Appendix: Crossover width of an alternative metal with copper

Premises and scaling

Metal A takes the role of copper and metal B that of molybdenum. In a line of width w, each has the resistivity

ρ = ρ₀(1 + cλ/w),

where ρ₀ is the bulk resistivity and λ the mean free path. The scattering constant c > 0 is dimensionless, independent of w and the same for both metals. B has the higher bulk resistivity.

The five quantities ρ_A, ρ_B (bulk values), λ_A, λ_B and w involve two independent dimensions, resistivity and length. They therefore form three dimensionless groups, and c is a fourth. In the law c enters only through cλ/w, so three combinations suffice:

r = ρ_B/ρ_A > 1, p = ρ_Bλ_B/(ρ_Aλ_A), u = cλ_A/w.

The ratio of the line resistivities, B to A, is

Q = (r + pu)/(1 + u) = p + (r − p)/(1 + u).

Crossover between the metals

Subtracting 1 gives

Q − 1 = [(r − 1) − (1 − p)u]/(1 + u).

If p ≥ 1, this is positive at every width and A has the lower resistivity throughout. If p < 1, it vanishes at u = (r − 1)/(1 − p), that is, at

w* = cλ_A(1 − p)/(r − 1) = c(ρ_Aλ_A − ρ_Bλ_B)/(ρ_B − ρ_A).

B has the lower resistivity for w < w*. A positive crossover thus requires the metal of higher bulk resistivity to have the smaller product ρ₀λ. At w* both lines have resistivity ρ* = ρ_A(r − p)/(1 − p). The rest of the text takes p < 1.

Wide and narrow lines

Small u (large w or small c):
Q = r − (r − p)u + (r − p)u²/(1 + u).

Large u (small w or large c):
Q = p + (r − p)/u − (r − p)/[u(1 + u)].

The last term of each line is the exact remainder after the leading correction. The two remainders have equal magnitude at u = 1, so the regimes meet at w = cλ_A. This width exceeds w* when r + p > 2.

Limits of the crossover width

In terms of the mean free paths,

w* = c(λ_A − rλ_B)/(r − 1).

• Scattering constant: w* is proportional to c.
• Small λ_B or large λ_A: w* approaches cλ_A/(r − 1), with the correction −crλ_B/(r − 1). It falls to zero at λ_A = rλ_B.
• r near 1, fixed mean free paths: w* = c(λ_A − λ_B)/(r − 1) − cλ_B, which diverges as r → 1.
• r near its upper limit λ_A/λ_B: with η = λ_A/λ_B − r and L = λ_A/λ_B − 1, w* = (cλ_Bη/L)(1 + η/L + …).

The logarithmic sensitivity ∂ln w*/∂ln λ_B = −p/(1 − p) diverges as p → 1.

Numbers for a model pair

The assumed parameters are ρ_A = 17 Ω nm, ρ_B = 55 Ω nm, λ_A = 40 nm, λ_B = 10 nm and c = 1.5. The results belong to this model pair, not to measured copper and molybdenum.

r = 3.24, p = 0.809
Regime boundary: cλ_A = 60 nm
Crossover: w* = 5.13 nm, ρ* = 216 Ω nm
Sensitivity to λ_B: −4.23

At w = 2 nm, Q = 0.887; the narrow-line form with its leading correction gives 0.890.
At w = 600 nm, Q = 3.01; the wide-line form with its leading correction gives 2.99.

The first width lies below w* and favours B; the second lies above it and favours A.

Q, the ratio of the line resistivities B to A, is plotted against the line width w for the model pair, with ρ_A = 17 Ω nm, ρ_B = 55 Ω nm, λ_A = 40 nm, λ_B = 10 nm and c = 1.5 held fixed. It rises from near p in narrow lines towards r in wide ones. It passes 1 at w*, well below the regime boundary cλ_A, so B has the lower resistivity only in the narrowest lines.

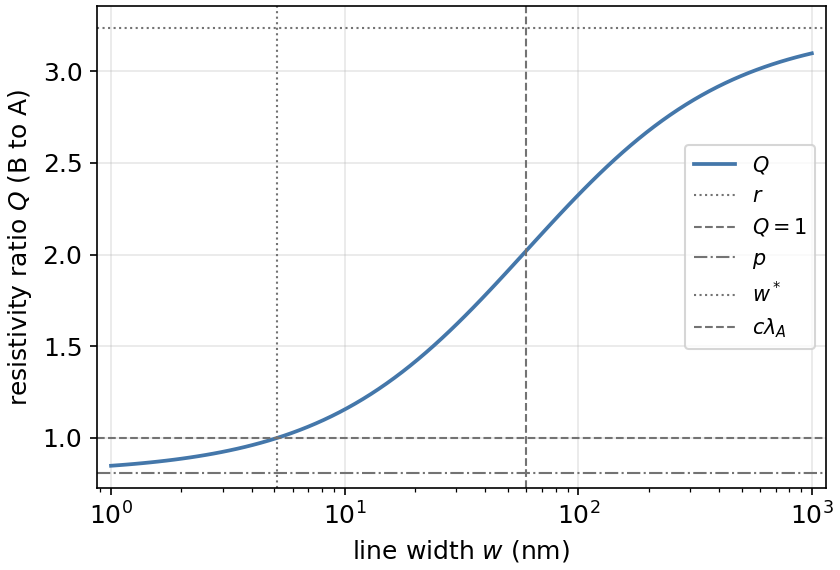

